# Vacancy resistivity and the quenching slope in a one-atom model

## Problem

A model metal standing for aluminium is equilibrated at $T_q$ = 800 K and quenched.

(a) Find the formation entropy of a vacancy that softens one vibrational mode.

(b) Find the equilibrium vacancy fraction from the partition function of one atom and the gap beside it.

(c) Find the resistivity per unit vacancy fraction for scattering in one partial wave.

(d) Find the quenched-in resistivity $\Delta\rho$ and the slope of $\ln\Delta\rho$ against $1/T_q$, with numbers.

(e) Compare with the general statement for non-interacting vacancies.

## Premises

1. The pressure and the number of atoms $N$ are fixed. A vacancy forms when an atom moves to a new site at the surface, so each vacancy adds one lattice site.
2. Vacancies do not interact. Each adds the same Gibbs energy $G_f=H_f-TS_f>0$, whatever the positions of the others. The formation entropy $S_f$ excludes the entropy of arrangement. The vacancy fraction $c$ is the mean number of vacancies divided by the mean number of sites.
3. The electrons form a degenerate free gas of density $n_e=Zn_s$, where $n_s=4/a^3$ is the site density of an fcc lattice with constant $a$. These densities are independent of temperature and of $c$, and the background scattering rate $1/\tau_0$ is independent of $c$. Vacancies scatter elastically and independently, and scattering rates add.
4. The quench is ideal: all vacancies present at $T_q$ survive as single vacancies. The increment $\Delta\rho$ is taken against a vacancy-free sample at the same measuring temperature.

The following parameters are all assumed, so the numerical results belong to the model and are not data for aluminium.

| Assumed parameter | Value |
|---|---|
| Static formation enthalpy $H_0$ | 0.7 eV |
| Frequency ratio $\omega/\omega'$ of the softened mode | 2 |
| Lattice constant $a$ | 0.4 nm |
| Electrons per site $Z$ | 3 |
| Scattering strength $\sin^2\delta$ | 1 |

## Solution

### (a) One mode

Forming an isolated vacancy costs the temperature-independent enthalpy $H_0$ and lowers the frequency of one mode from $\omega$ to $\omega'$. Treat the mode as classical. With mass-weighted coordinate $Q$ and momentum $P$, its partition function is

$$z(\omega)=\int\frac{dQ\,dP}{2\pi\hbar}\exp\left(-\frac{P^2+\omega^2Q^2}{2k_BT}\right)=\frac{k_BT}{\hbar\omega}.$$

The other modes are unchanged and cancel, leaving

$$G_f=H_0-k_BT\ln\frac{z(\omega')}{z(\omega)}=H_0-k_BT\ln\frac{\omega}{\omega'}.$$

From $S_f=-\partial G_f/\partial T$ and $H_f=G_f+TS_f$,

$$S_f=k_B\ln\frac{\omega}{\omega'},\qquad H_f=H_0. \tag{1}$$

The assumed ratio gives $S_f/k_B$ = 0.693.

### (b) One atom and its gap

Number the sites along a fixed path through the lattice, and let the crystal end at its last atom. A configuration is then specified by the number $j=0,1,2,\dots$ of vacant sites directly before each atom. By premise 2 the Gibbs energy is a sum over these gaps, so the $N$ gaps are independent and it suffices to solve one.

A gap is a ladder of levels $jG_f$ with weights $x^j$, where

$$x=\exp\left(-\frac{G_f}{k_BT}\right)<1.$$

The geometric series gives the partition function and the mean gap:

$$\mathcal Z_1=\sum_{j=0}^{\infty}x^j=\frac{1}{1-x},\qquad \langle j\rangle=x\frac{d\ln\mathcal Z_1}{dx}=\frac{x}{1-x}.$$

The atom and its gap occupy on average $1+\langle j\rangle=1/(1-x)$ sites. Hence

$$c=\frac{\langle j\rangle}{1+\langle j\rangle}=x=\exp\left(\frac{S_f}{k_B}\right)\exp\left(-\frac{H_f}{k_BT}\right). \tag{2}$$

No expansion in $x$ was made: within the premises, (2) is exact.

### (c) One partial wave

Let the vacancy scatter in the s wave alone, with phase shift $\delta$ at the Fermi wave number $k_F=(3\pi^2n_e)^{1/3}$. The differential cross-section is isotropic and equals $\sin^2\delta/k_F^2$. The transport cross-section is

$$\sigma_{tr}=\frac{\sin^2\delta}{k_F^2}\int_0^\pi(1-\cos\theta)\,2\pi\sin\theta\,d\theta=\frac{4\pi\sin^2\delta}{k_F^2}.$$

Vacancies of number density $cn_s$ add the rate $cn_sv_F\sigma_{tr}$, where $v_F=\hbar k_F/m$ and $m$ is the electron mass. With $e$ the elementary charge, the Drude formula gives

$$\rho=\frac{m}{n_ee^2}\left(\frac{1}{\tau_0}+cn_sv_F\sigma_{tr}\right)=\rho_0+\rho_vc,$$

$$\rho_v=\frac{4\pi\hbar\sin^2\delta}{Ze^2k_F}. \tag{3}$$

Here $\rho_0$ is the resistivity of the vacancy-free metal. By premise 3, $\rho_v$ depends on neither $c$ nor $T$. The assumed parameters give $k_F$ = 17.7 nm⁻¹ and $\rho_v$ = 9.72 × 10⁻⁷ Ω m per unit vacancy fraction.

### (d) The quench

In equilibrium at temperature $T$ the vacancies add $\rho_vc(T)$ to the resistivity. The ideal quench freezes $c$ at $c(T_q)$, and $\rho_0$ cancels against the reference sample. Equations (2) and (3) then give

$$\boxed{\Delta\rho=\rho_v\exp\left(\frac{S_f}{k_B}\right)\exp\left(-\frac{H_f}{k_BT_q}\right)} \tag{4}$$

The prefactor $\rho_v\,\omega/\omega'$ is independent of $T_q$. Taking the logarithm, with $\Delta\rho$ expressed in any fixed unit,

$$\boxed{\frac{d\ln\Delta\rho}{d(1/T_q)}=-\frac{H_f}{k_B}} \tag{5}$$

For the stated quench and two lower starting temperatures:

| $T_q$ (K) | $c$ | $\Delta\rho$ (Ω m) |
|---|---|---|
| 600 | 2.64 × 10⁻⁶ | 2.56 × 10⁻¹² |
| 700 | 1.82 × 10⁻⁵ | 1.77 × 10⁻¹¹ |
| 800 | 7.78 × 10⁻⁵ | 7.57 × 10⁻¹¹ |

The quench from 800 K thus leaves **7.57 × 10⁻¹¹ Ω m**. The last and first rows differ by a factor of 29.5. The logarithm of this factor, divided by the corresponding difference in $1/T_q$, is a slope of **−8123 K**. Multiplying by $-k_B$ returns $H_f$ = 0.700 eV.

Extrapolating the line to $1/T_q=0$ gives $\rho_v\exp(S_f/k_B)$ = 1.94 × 10⁻⁶ Ω m. Since $\rho_v$ and $S_f$ enter (4) through this product, the line cannot determine them separately. The slope yields $H_f$ without knowledge of either.

Compared with the assumed vacancy ($\omega/\omega'$ = 2, $\sin^2\delta$ = 1), one that softens no mode ($S_f=0$) or one that scatters more weakly ($\sin^2\delta=1/4$) leaves a smaller $\Delta\rho$ but gives the same slope. The figure shows (4) for the three cases on a logarithmic scale against $1/T_q$, with $H_f$ = 0.7 eV, $a$ and $Z$ held fixed and the tabulated quenches marked as points. Changing $S_f$ or $\rho_v$ only shifts the line, whose slope remains $-H_f/k_B$ = −8123 K.

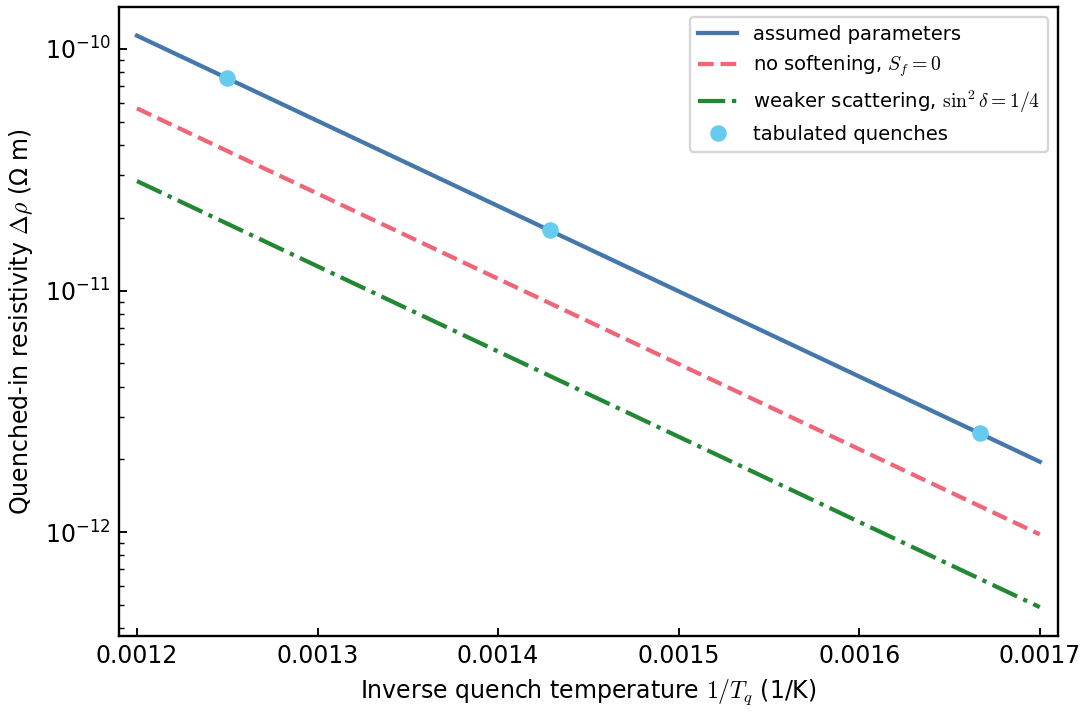

### (e) Comparison with the general statement

**Many atoms.** For $N$ atoms, $n$ vacancies can be distributed over the gaps in $\binom{N+n-1}{n}$ ways, and

$$\sum_{n=0}^{\infty}\binom{N+n-1}{n}x^n=(1-x)^{-N}=\mathcal Z_1^N.$$

For large $N$ and $n$, Stirling's formula gives the Gibbs energy relative to the perfect crystal:

$$G=nG_f-k_BT\left[(N+n)\ln(N+n)-N\ln N-n\ln n\right].$$

Its minimum satisfies

$$\frac{\partial G}{\partial n}=G_f+k_BT\ln\frac{n}{N+n}=0,$$

so $n/(N+n)=x$. The macroscopic crystal has the same vacancy fraction as the single gap.

**Any formation free energy and any scatterer.** Part (b) did not use the form of $G_f(T)$, and the linear law $\rho=\rho_0+\rho_vc$ follows for any fixed $\sigma_{tr}$. Equation (4) therefore holds under premises 1 to 4 with $H_f$ and $S_f$ evaluated at $T_q$. The Gibbs–Helmholtz relation at constant pressure, $\partial(G_f/T)/\partial(1/T)=H_f$, gives

$$\frac{d\ln\Delta\rho}{d(1/T_q)}=-\frac{H_f(T_q)}{k_B}. \tag{6}$$

The local slope measures the formation enthalpy at the quench temperature. The plot is straight where $H_f$ is constant, as it is in (1).

**Check with a quantised mode.** Put $\Theta=\hbar\omega/k_B$ and $\Theta'=\hbar\omega'/k_B$. Summing over the oscillator levels gives $z=1/[2\sinh(\Theta/2T)]$, so

$$c=\frac{\sinh(\Theta/2T)}{\sinh(\Theta'/2T)}\exp\left(-\frac{H_0}{k_BT}\right).$$

Differentiating $\ln c$ with respect to $1/T$ gives $-H_f(T)/k_B$, with

$$H_f(T)=H_0+\frac{k_B\Theta'}{2}\coth\frac{\Theta'}{2T}-\frac{k_B\Theta}{2}\coth\frac{\Theta}{2T}.$$

This is the static enthalpy plus the change in the mean energy of the mode, as (6) requires.

Assume that $\Theta$ equals the Debye temperature of aluminium, 428 K (compiled value, listed by Wikipedia). For the quench from 800 K, quantising the mode then raises $\Delta\rho$ by 0.90 % and lowers the enthalpy read from the slope by 1.2 meV, which is 0.18 % of the classical value in (1).